# Why screw axes and glide planes tie bands together

A band gap can open throughout the Brillouin zone after the lowest $\nu$ bands only if it opens on every line of the zone. On lines along a screw axis or a glide direction, symmetry forbids this for many values of $\nu$. The derivation below finds which ones.

## Premises and conventions

1. Electrons are spinless: $H=\mathbf p^2/2m_e+V(\mathbf r)$ with real, lattice-periodic $V$. Spin later enters as a factor of two in the filling.
2. The crystal has an $n_p$ screw $S$ along $z$, with $0<p<n$: rotation by $2\pi/n$, then translation by $pc/n$. Here $c$ is the shortest lattice translation along $z$. Operations act on functions as $(S\psi)(\mathbf r)=\psi(S^{-1}\mathbf r)$, and $S$ commutes with $H$.
3. $G=2\pi/c$ along $z$ is a reciprocal-lattice vector.
4. The wave vector lies on the line $\mathbf k=(0,0,k)$, and $\psi_k=e^{ikz}u_k$ with lattice-periodic $u_k$.

## Step 1: the eigenvalues

Let $T$ be the translation by $c$. Then

$$(T\psi_k)(\mathbf r)=\psi_k(\mathbf r-c\hat z)=e^{-ikc}\psi_k(\mathbf r).$$

Applying $S$ $n$ times rotates by $2\pi$, which is the identity for spinless functions, and translates by $pc$. Hence $S^n=T^p$.

The rotation leaves $\mathbf k$ unchanged, so $S$ maps the Bloch states at $k$ among themselves, and energy eigenstates can be chosen as eigenstates of $S$. An eigenvalue $s$ obeys $s^n=e^{-ikpc}$, so

$$s_m(k)=e^{2\pi i m/n}\,e^{-ikcp/n},\qquad m=0,1,\dots,n-1 .$$

The label $m$ is defined modulo $n$.

## Step 2: the label is constant along a band

Since $S$ shifts $z$ by $pc/n$,

$$S\left(e^{ikz}u\right)=e^{-ikcp/n}\,e^{ikz}\,(Su).$$

Comparison with Step 1 gives $Su=e^{2\pi i m/n}u$. Thus $m$ labels an eigenvalue of an operator on periodic functions that does not depend on $k$.

Take a set of $N$ bands separated in energy from all others at every $k$ on the line. The projector $P(k)$ onto their functions $u$ is then continuous in $k$, because $e^{-ikz}He^{ikz}$ is a polynomial in $k$. Let $\Pi_m$ project onto label $m$. The number of states in the set with that label is

$$N_m(k)=\mathrm{Tr}\,[P(k)\,\Pi_m].$$

This is a continuous function with integer values, so it is constant.

## Step 3: the label shifts after one period

Advancing $k$ by $G$ in Step 1 gives

$$s_m(k+G)=e^{2\pi i m/n}e^{-ikcp/n}e^{-2\pi i p/n}=s_{m-p}(k).$$

But $k$ and $k+G$ denote the same Bloch states with the same energies. A state labelled $m$ at $k+G$ is therefore the state labelled $m-p$ at $k$. This relabelling after a closed path is the **monodromy**. Counting states gives $N_m(k+G)=N_{m-p}(k)$, and with Step 2

$$N_m=N_{m-p}.$$

## Step 4: the size of a group

Repeat $m\to m-p$ until the label returns. This takes the smallest $r>0$ for which $rp$ is a multiple of $n$. Write $n=dn'$ and $p=dp'$ with $d=\gcd(n,p)$. Then $rp/n=rp'/n'$. Since $n'$ and $p'$ have no common factor, this is an integer exactly when $n'$ divides $r$. The cycle length is

$$q=\frac{n}{\gcd(n,p)} .$$

The $n$ labels split into cycles of $q$ members, and $N_m$ is equal within each cycle. Therefore **$N$ is a multiple of $q$**.

| Screw | $q$ |
|---|---|
| $2_1,\ 4_2,\ 6_3$ | 2 |
| $3_1,\ 3_2,\ 6_2,\ 6_4$ | 3 |
| $4_1,\ 4_3$ | 4 |
| $6_1,\ 6_5$ | 6 |

Now number the bands upward from the lowest. If bands $\nu$ and $\nu+1$ touched nowhere on the line, the lowest $\nu$ bands would form a separated set, and $\nu$ would be a multiple of $q$. So for every other $\nu$ the two bands touch somewhere on the line. With two spin states per orbital level, a gap above $\nu$ filled bands requires the number of electrons per cell, $2\nu$, to be a multiple of $2q$.

## Step 5: glide planes

A glide $g$ reflects in a plane and translates by $a/2$ along a direction $x$ in that plane, where $a$ is the shortest lattice translation along $x$. Assume that $g$ commutes with $H$ and that $2\pi/a$ along $x$ is a reciprocal-lattice vector. On the line $\mathbf k=(k,0,0)$ the reflection leaves $\mathbf k$ unchanged, and two reflections give the identity. Steps 1 to 4 therefore carry over with $n=2$, $p=1$ and $c\to a$:

$$g_\pm(k)=\pm e^{-ika/2},\qquad g_\pm(k+2\pi/a)=g_\mp(k),\qquad q=2 .$$

Consider a separated pair of bands. It has one member of each sign, with continuous energies $E_\pm(k)$ and $E_\pm(k+2\pi/a)=E_\mp(k)$. The difference $D=E_+-E_-$ satisfies

$$D(k+2\pi/a)=-D(k).$$

By the intermediate value theorem, $D$ vanishes within each period. The pair must cross. The same argument holds for a separated pair on a $2_1$ axis.

## Step 6: time reversal fixes the place

Monodromy demands a crossing but does not locate it. Because $V$ is real, $\psi^*$ has the same energy as $\psi$. For a $2_1$ screw take $k=\pi/c$. Then $\psi^*$ has wave vector $-\pi/c$, which is equivalent to $\pi/c$. The screw eigenvalue obeys $s^2=e^{-i\pi}=-1$, so $s=\pm i$, and

$$S\psi^*=(S\psi)^*=s^*\psi^*=-s\,\psi^* .$$

Eigenstates of the unitary $S$ with different eigenvalues are orthogonal. Hence $\psi$ and $\psi^*$ are two distinct states, and every level at the zone edge of this line has even degeneracy. The bands stick together there.

## Numerical illustration: trans-polyacetylene with equal bonds

Treat one isolated chain as a model molecular-wire channel. The carbon atoms form a planar zigzag in the $xz$ plane: atom $A$ of cell $l$ at $(h,\,lc)$ and atom $B$ at $(-h,\,lc+c/2)$. With equal bonds, and hydrogens placed to match, the $2_1$ screw about $z$ maps each atom to the next.

Each carbon carries one $\pi$ orbital along $y$, and the orbitals are taken as orthonormal. Rotation by $\pi$ reverses $y$, so

$$S|A_l\rangle=-|B_l\rangle,\qquad S|B_l\rangle=-|A_{l+1}\rangle .$$

Let the matrix element of $H$ be $-t$ between neighbours and $-t'$ between second neighbours, with the orbital energy set to zero. Write $\kappa=kc$. In the Bloch sums $\sum_l e^{i\kappa l}|A_l\rangle$ and $\sum_l e^{i\kappa l}|B_l\rangle$, suitably normalised,

$$H=\begin{pmatrix}-2t'\cos\kappa&-t(1+e^{-i\kappa})\\-t(1+e^{i\kappa})&-2t'\cos\kappa\end{pmatrix},\qquad
S=-\begin{pmatrix}0&e^{-i\kappa}\\1&0\end{pmatrix}.$$

Multiplication confirms $S^2=e^{-i\kappa}$ and $HS=SH$. The vector $\left(1,\,-(-1)^me^{i\kappa/2}\right)$ has screw eigenvalue $(-1)^me^{-i\kappa/2}$. Applying $H$ to it gives

$$E_m=(-1)^m\,2t\cos\frac{\kappa}{2}-2t'\cos\kappa,\qquad m=0,1 .$$

Take the assumed model parameters $t=$ 2.5 eV, $t'=$ 0.1 eV and $c=$ 0.25 nm.

| $kc$ | $E_0$ (eV) | $E_1$ (eV) |
|---|---|---|
| $0$ | 4.80 | -5.20 |
| $\pi/2$ | 3.54 | -3.54 |
| $\pi$ | 0.20 | 0.20 |
| $3\pi/2$ | -3.54 | 3.54 |
| $2\pi$ | -5.20 | 4.80 |

After one period the columns have exchanged their values, and at $kc=\pi$ they coincide at $2t'$. The slope is

$$\frac{dE_m}{d\kappa}=-\sin\frac{\kappa}{2}\left[(-1)^mt-4t'\cos\frac{\kappa}{2}\right].$$

For these parameters $4t'<t$, so between $\kappa=0$ and $\pi$ the energy $E_0$ falls to $2t'$ and $E_1$ rises to $2t'$. One $\pi$ electron per carbon means two per cell, which fill the lower band. The Fermi level then lies at the crossing, and the model channel has no gap. At the crossing $|dE_m/d\kappa|=t$, so the group speed is $tc/\hbar=$ 9.50 × 10⁵ m/s.

The two bands cross once, at the zone edge $kc=\pi$, and each ends the period at the energy where the other began. The curves are $E_0$ and $E_1$ for equal bonds, with $t=$ 2.5 eV and $t'=$ 0.1 eV held fixed, and the horizontal line marks the Fermi level through their crossing.

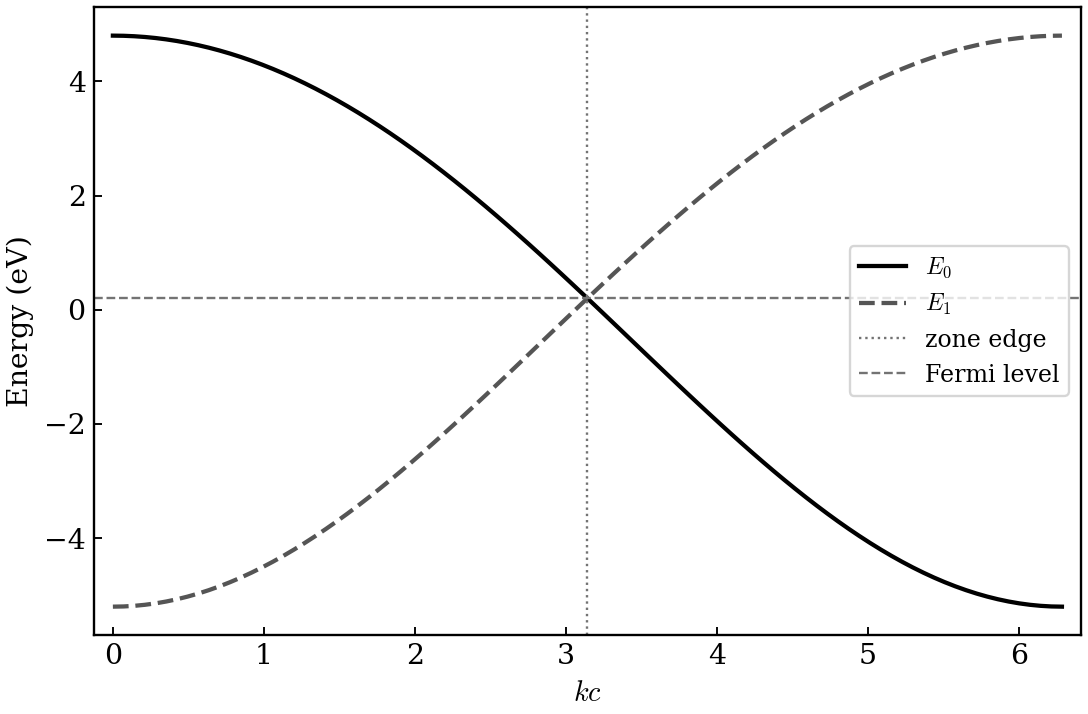

Now let the couplings alternate as $t+\delta$ and $t-\delta$, with an assumed $\delta=$ 0.2 eV. The screw maps each strong bond to a weak one, so it no longer commutes with $H$. At $kc=\pi$ the off-diagonal element becomes $-(t+\delta)+(t-\delta)=-2\delta$. The levels are $2t'\pm2\delta$, and the zone-edge degeneracy splits by $4\delta=$ 0.800 eV.